# Appendix. Worked problem: the high-pressure RRKM rate constant for the retro-Diels–Alder reaction of cyclohexene

## Problem

Cyclohexene, dilute in a heat bath at $T$ = 900 K, decomposes to 1,3-butadiene and ethene:

$$\mathrm{C_6H_{10}\longrightarrow C_4H_6+C_2H_4}.$$

The molecule is nonlinear and has 16 atoms, hence 42 vibrational modes. Its transition state, marked ‡, has 41 bound modes and the reaction coordinate. The modes are modelled as three groups of harmonic oscillators with the assumed wavenumbers and multiplicities below. All results belong to this model and are not data for the real molecule.

| Group $i$ | Wavenumber $\tilde\nu_i$ (cm⁻¹) | Reactant modes $g_i$ | Transition-state modes $g_i^\ddagger$ |
|---|---|---|---|
| 1 | 400 | 7 | 10 |
| 2 | 1200 | 25 | 21 |
| 3 | 2800 | 10 | 10 |

The threshold $E_0$ is the energy of the zero-point level of the transition state above that of the reactant. Its assumed value is $E_0/hc$ = 21800 cm⁻¹, or 260.79 kJ/mol. The vibrational energy of each species is measured from its own zero-point level. Energies quoted in kJ/mol are molecular energies multiplied by $N_A$, and $\beta=1/k_BT$. The constants are $h$ = 6.6261 × 10⁻³⁴ J s, $c$ = 2.9979 × 10¹⁰ cm/s, $k_B$ = 1.3806 × 10⁻²³ J/K and $N_A$ = 6.0221 × 10²³ mol⁻¹.

The premises are as follows.

1. All reactant states of a given energy $E$ are equally populated. The dividing surface is not recrossed, there is no tunnelling, and the products do not recombine.
2. Overall rotation is decoupled from the vibrations and is the same in the reactant and the transition state, so that it drops out. The reaction-path degeneracy is 1.
3. In parts (a) to (d) the reactant levels above $E_0$ are treated as a continuum, and the partition functions are those of the harmonic oscillators.
4. Collisions occur at a frequency $\omega$ that is proportional to the pressure and independent of $E$. Each collision returns the molecule to a Boltzmann distribution, and the populations above $E_0$ are in a steady state.

Under premises 1 to 3 the microcanonical rate constant is given by the Rice–Ramsperger–Kassel–Marcus (RRKM) expression

$$k(E)=\frac{N^\ddagger(E-E_0)}{h\,\rho(E)}.\tag{1}$$

Here $\rho(E)$ is the density of reactant states, and $N^\ddagger(y)$ is the number of states of the bound transition-state modes with energy at most $y$. It vanishes for $y<0$. With $\rho$ in J⁻¹ and $h$ in J s, $k(E)$ is in s⁻¹.

**(a)** Express the high-pressure rate constant $k_\infty$ as an average of $k(E)$.

**(b)** Show that this average equals the rate constant of canonical transition-state theory.

**(c)** Derive the activation energy $E_a$ and the Arrhenius prefactor $A$, and relate $E_a$ to the mean energy of the molecules that react.

**(d)** Evaluate $k_\infty$, $E_a$ and $A$ at 900 K, and repeat the calculation at 800 K and 1000 K.

**(e)** Count the states of the model directly, evaluate $k(E)$ at several energies, and compare the average over the discrete levels with $k_\infty$.

## Solution

### (a) The high-pressure limit

The Boltzmann distribution of the reactant energy and its normalising partition function are

$$P(E)=\frac{\rho(E)\,e^{-\beta E}}{Q},\qquad Q=\int\rho(E)\,e^{-\beta E}\,dE .\tag{2}$$

The integral covers all reactant states, and discrete levels enter $\rho$ as delta functions.

Let $C$ be the total reactant concentration and $C(E)\,dE$ the part of it between $E$ and $E+dE$. Collisions fill this interval at the rate $\omega P(E)\,C\,dE$. Collisions and reaction together empty it at the rate $[\omega+k(E)]\,C(E)\,dE$. Equating the two rates gives

$$C(E)=C\,P(E)\,\frac{\omega}{\omega+k(E)} .$$

The reaction rate is $\int k(E)\,C(E)\,dE$. Division by $C$ gives the first-order rate constant

$$k_{\mathrm{uni}}(\omega)=\int_{E_0}^{\infty}k(E)\,P(E)\,\frac{\omega}{\omega+k(E)}\,dE .\tag{3}$$

At every energy the last factor increases monotonically to 1 as $\omega\to\infty$, and the integrand is non-negative. By the monotone convergence theorem the limit may be taken under the integral:

$$k_\infty=\int_{E_0}^{\infty}k(E)\,P(E)\,dE .\tag{4}$$

Thus $k_\infty$ is the Boltzmann average of $k(E)$, and $k_{\mathrm{uni}}$ approaches it from below as the pressure rises.

### (b) Reduction to transition-state theory

When Eqs. (1) and (2) are inserted in Eq. (4), the density of states cancels between the rate constant and its weight. With $y=E-E_0$,

$$k_\infty=\int_{E_0}^{\infty}\frac{N^\ddagger(E-E_0)}{h\,\rho(E)}\,\frac{\rho(E)\,e^{-\beta E}}{Q}\,dE=\frac{e^{-\beta E_0}}{hQ}\int_0^\infty N^\ddagger(y)\,e^{-\beta y}\,dy .\tag{5}$$

At finite pressure the cancellation is incomplete, because $\rho$ remains in the denominator $\omega+k(E)$ of Eq. (3).

The function $N^\ddagger(y)$ is a staircase that rises by one at the energy $e_a$ of each state $a$ of the bound transition-state modes. Its derivative is $\rho^\ddagger(y)=\sum_a\delta(y-e_a)$. We integrate by parts, placing the lower limit just below zero so that the step of the ground state is included:

$$\int_{0^-}^\infty N^\ddagger(y)\,e^{-\beta y}\,dy=\left[-\frac{N^\ddagger(y)\,e^{-\beta y}}{\beta}\right]_{0^-}^{\infty}+\frac1\beta\int_{0^-}^\infty\rho^\ddagger(y)\,e^{-\beta y}\,dy .$$

The boundary term vanishes at the lower limit because $N^\ddagger(0^-)=0$. It vanishes at the upper limit because the number of states of 41 oscillators is bounded by a polynomial of degree 41 in $y$. The remaining integral is the partition function of the bound modes, $Q^\ddagger=\sum_a e^{-\beta e_a}$. Therefore

$$\int_0^\infty N^\ddagger(y)\,e^{-\beta y}\,dy=k_BT\,Q^\ddagger ,\tag{6}$$

and Eq. (5) becomes

$$\boxed{k_\infty=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q}\,e^{-E_0/k_BT}}\tag{7}$$

This is the rate constant of canonical transition-state theory for the same dividing surface. The partition functions are pure numbers, and $k_BT/h$ carries the unit s⁻¹.

### (c) Activation energy and prefactor

The Arrhenius parameters at a given temperature are defined by

$$E_a=k_BT^2\,\frac{d\ln k_\infty}{dT}=-\frac{d\ln k_\infty}{d\beta},\qquad A=k_\infty\,e^{\beta E_a}.$$

The thermal mean energies of the reactant and of the bound transition-state modes are $\langle E\rangle=-d\ln Q/d\beta$ and $\langle E^\ddagger\rangle=-d\ln Q^\ddagger/d\beta$. In Eq. (7) the exponential contributes $E_0$ to $E_a$, and the factor $1/\beta$ contributes $k_BT$. The two partition functions contribute their mean energies with opposite signs:

$$\boxed{E_a=E_0+k_BT+\langle E^\ddagger\rangle-\langle E\rangle}\tag{8}$$

The definition of $A$ then gives

$$A=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q}\,\exp\!\left(1+\frac{\langle E^\ddagger\rangle-\langle E\rangle}{k_BT}\right).\tag{9}$$

The molecules that react have the normalised energy distribution $k(E)P(E)/k_\infty$, which is proportional to $N^\ddagger(E-E_0)\,e^{-\beta E}$. By Eq. (6), the integral of this last function over $E$ is $Q^\ddagger e^{-\beta E_0}/\beta$. The negative logarithmic derivative of that integral with respect to $\beta$ is the mean energy of the reacting molecules:

$$\langle E\rangle_{\mathrm r}=E_0+k_BT+\langle E^\ddagger\rangle .\tag{10}$$

Hence $E_a=\langle E\rangle_{\mathrm r}-\langle E\rangle$: the activation energy is the mean energy of the reacting molecules minus that of all molecules.

The term $k_BT$ belongs to the reaction coordinate. A molecule that crosses the dividing surface in state $a$ has the energy $t=E-E_0-e_a\ge0$ in this coordinate. Each state contributes to Eq. (5) with a weight proportional to $e^{-\beta t}$, and the mean of $t$ under this weight is $k_BT$.

### (d) Numerical values

For a mode with quantum $\varepsilon_i=hc\tilde\nu_i$, let $x_i=\beta\varepsilon_i$. Summing the geometric series over its levels and differentiating with respect to $\beta$ give its partition function and mean energy:

$$q_i=\frac{1}{1-e^{-x_i}},\qquad u_i=\frac{\varepsilon_i}{e^{x_i}-1}.$$

Since the modes are independent, $Q=\prod_i q_i^{g_i}$ and $\langle E\rangle=\sum_i g_iu_i$. The same formulas with $g_i^\ddagger$ hold for the transition state.

At 900 K the thermal energy is $k_BT/hc$ = 625.5 cm⁻¹, or 7.483 kJ/mol, and the three groups have the following values.

| Group $i$ | $x_i$ | $q_i$ | $u_i$ (kJ/mol) |
|---|---|---|---|
| 1 | 0.6395 | 2.117 | 5.344 |
| 2 | 1.918 | 1.172 | 2.471 |
| 3 | 4.476 | 1.012 | 0.3855 |

The partition functions are $Q$ = 1.132 × 10⁴ and $Q^\ddagger$ = 5.686 × 10⁴. The transition state has three more modes in group 1 and four fewer in group 2, while group 3 cancels. Consequently

$$\frac{Q^\ddagger}{Q}=\frac{q_1^3}{q_2^4},\qquad E_a-E_0=k_BT+3u_1-4u_2 .\tag{11}$$

The reduced threshold is $\beta E_0$ = 34.850. The three factors of Eq. (7) give

$k_\infty$ = (1.875 × 10¹³ s⁻¹) × 5.025 × (7.323 × 10⁻¹⁶) = **0.0690 s⁻¹**,

which corresponds to a half-life $\ln 2/k_\infty$ of 10.0 s. The four terms of Eq. (8) give

$E_a$ = (260.79 + 7.48 + 109.18 − 103.03) kJ/mol = **274.4 kJ/mol**.

Equation (9) gives $A$ = **5.82 × 10¹⁴ s⁻¹**.

The mean reactant energy lies below the threshold, so $k(\langle E\rangle)=0$, and the average in Eq. (4) comes from the upper tail of $P(E)$. By Eq. (10) the reacting molecules have a mean energy of 377.4 kJ/mol, or $\langle E\rangle_{\mathrm r}/hc$ = 31552 cm⁻¹.

Repeating the calculation at the other two temperatures completes the following table.

| $T$ (K) | $k_\infty$ (s⁻¹) | $E_a$ (kJ/mol) | $A$ (s⁻¹) |
|---|---|---|---|
| 800 | 7.10 × 10⁻⁴ | 273.6 | 5.16 × 10¹⁴ |
| 900 | 0.0690 | 274.4 | 5.82 × 10¹⁴ |
| 1000 | 2.71 | 275.1 | 6.37 × 10¹⁴ |

The rise of $E_a$ with temperature follows from Eq. (11). Define

$$\phi(x)=\frac{x/2}{\sinh(x/2)},$$

which decreases from 1 as $x$ increases from zero. Differentiating $u_i$ gives $du_i/dT=k_B\,\phi(x_i)^2$, so that

$$\frac{dE_a}{dT}=k_B\left[1+3\phi(x_1)^2-4\phi(x_2)^2\right].$$

This derivative is positive because $\phi(x_2)<\phi(x_1)<1$. At 900 K it equals 7.73 J mol⁻¹ K⁻¹. The plot of $\ln k_\infty$ against $1/T$ is therefore curved, and it is steeper at higher temperature.

### (e) Direct count of states

The three quanta are in the ratio 1 : 3 : 7, so the reactant levels lie at $E_n=n\varepsilon_1$ with integer $n$. The threshold is $E_0=(n_0-\tfrac12)\,\varepsilon_1$ with $n_0$ = 55. A molecule in level $n\ge n_0$ can thus reach the transition-state levels up to $m\varepsilon_1$, where $m=n-n_0$.

There are $\binom{j+g-1}{g-1}$ ways to place $j$ quanta in $g$ oscillators, and $\binom{j+g}{g}$ ways to place at most $j$ quanta. Let $j$ and $l$ be the numbers of quanta in groups 2 and 3. The degeneracy of reactant level $n$ and the number of accessible transition-state states are then

$$W_n=\sum_{3j+7l\le n}\binom{j+24}{24}\binom{l+9}{9}\binom{n-3j-7l+6}{6},$$

$$N^\ddagger_m=\sum_{3j+7l\le m}\binom{j+20}{20}\binom{l+9}{9}\binom{m-3j-7l+10}{10}.$$

We assign each level to an interval of width $\varepsilon_1$, so that $\rho(E_n)=W_n/\varepsilon_1$. With $z=e^{-x_1}$, the rate constant and the Boltzmann probability of a level are

$$k_n=\frac{\varepsilon_1}{h}\,\frac{N^\ddagger_{n-n_0}}{W_n},\qquad P_n=\frac{W_n\,z^n}{Q},$$

where $\varepsilon_1/h$ = 1.199 × 10¹³ s⁻¹.

The degeneracy cancels in the discrete average $\bar k=\sum_{n\ge n_0}k_nP_n$, as $\rho$ did in Eq. (5). A transition-state state at $p\varepsilon_1$ is counted in every $N^\ddagger_m$ with $m\ge p$, so it contributes $z^p/(1-z)$ to $\sum_m N^\ddagger_mz^m$. That sum therefore equals $Q^\ddagger/(1-z)$. Using $z^{n_0}=z^{1/2}e^{-\beta E_0}$, we obtain

$$\bar k=\frac{\varepsilon_1}{h}\,\frac{Q^\ddagger}{Q}\,\frac{z^{1/2}}{1-z}\,e^{-\beta E_0}=\phi(x_1)\,k_\infty .\tag{12}$$

At 900 K the factor is $\phi(x_1)$ = 0.9832, and $\bar k$ = 0.0678 s⁻¹. The discrete average lies 1.7 % below the continuum result. Since $\phi(x)=1-x^2/24+\dots$, Eq. (12) reduces to Eq. (7) as the ratio of the level spacing to $k_BT$ tends to zero.

The table lists five levels at 900 K. Its last column is the fraction of the reaction that proceeds from each level.

| $E_n/hc$ (cm⁻¹) | $W_n$ | $N^\ddagger_{n-n_0}$ | $k_n$ (s⁻¹) | $P_n$ | $k_nP_n/\bar k$ |
|---|---|---|---|---|---|
| 24000 | 1.86 × 10¹⁶ | 4389 | 2.84 | 3.57 × 10⁻⁵ | 0.00149 |
| 28000 | 5.29 × 10¹⁷ | 5.67 × 10⁷ | 1280 | 1.70 × 10⁻⁶ | 0.0322 |
| 32000 | 1.13 × 10¹⁹ | 4.80 × 10¹⁰ | 5.08 × 10⁴ | 6.08 × 10⁻⁸ | 0.0455 |
| 36000 | 1.92 × 10²⁰ | 1.11 × 10¹³ | 6.94 × 10⁵ | 1.72 × 10⁻⁹ | 0.0175 |
| 40000 | 2.65 × 10²¹ | 1.14 × 10¹⁵ | 5.14 × 10⁶ | 3.96 × 10⁻¹¹ | 0.00301 |

Down the table $k_n$ rises and $P_n$ falls. Their product is largest in the middle row, which is the listed level nearest to $\langle E\rangle_{\mathrm r}$.

The level energy $E_n$ runs along the axis of the figure, which shows the distributions of all molecules, $P_n$, and of the reacting molecules, $k_nP_n/\bar k$, at 900 K as smooth curves through the discrete levels. Nearly all molecules lie below the threshold of 21800 cm⁻¹, whereas the reaction proceeds from a band well above it. The distance between the marked means $\langle E\rangle$ and $\langle E\rangle_{\mathrm r}$ is the activation energy, $E_a/hc$ = 22939 cm⁻¹.

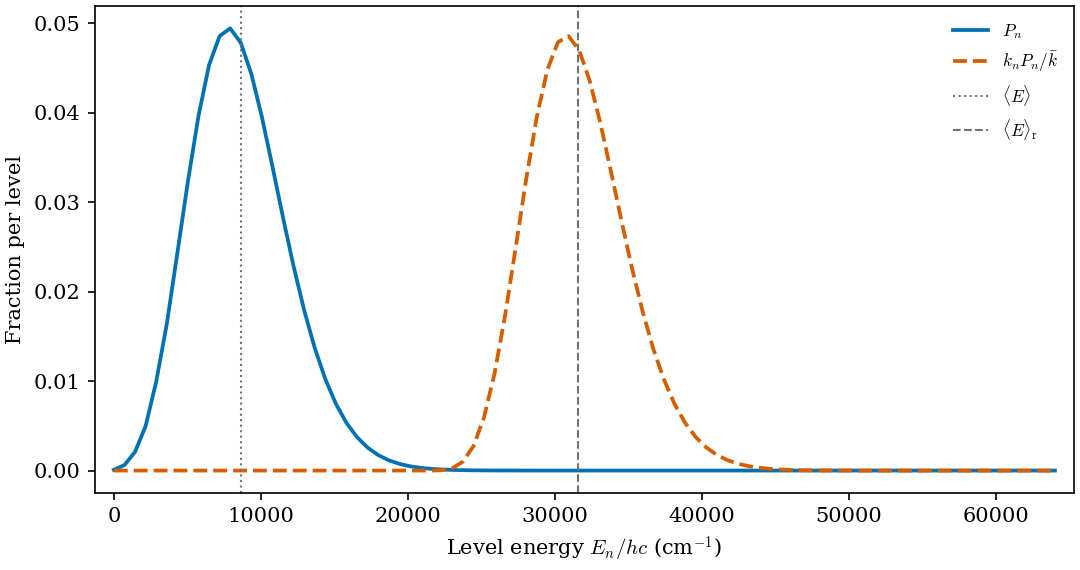

By Eq. (3), a level contributes half of its high-pressure value when $\omega=k_n$. For the middle row this happens at $\omega$ = 5.08 × 10⁴ s⁻¹, which is 7.4 × 10⁵ times $k_\infty$. Equations (7) to (9) therefore describe the model when the collision frequency is large compared with $k(E)$ at the energies that carry the reaction, a stronger condition than $\omega\gg k_\infty$.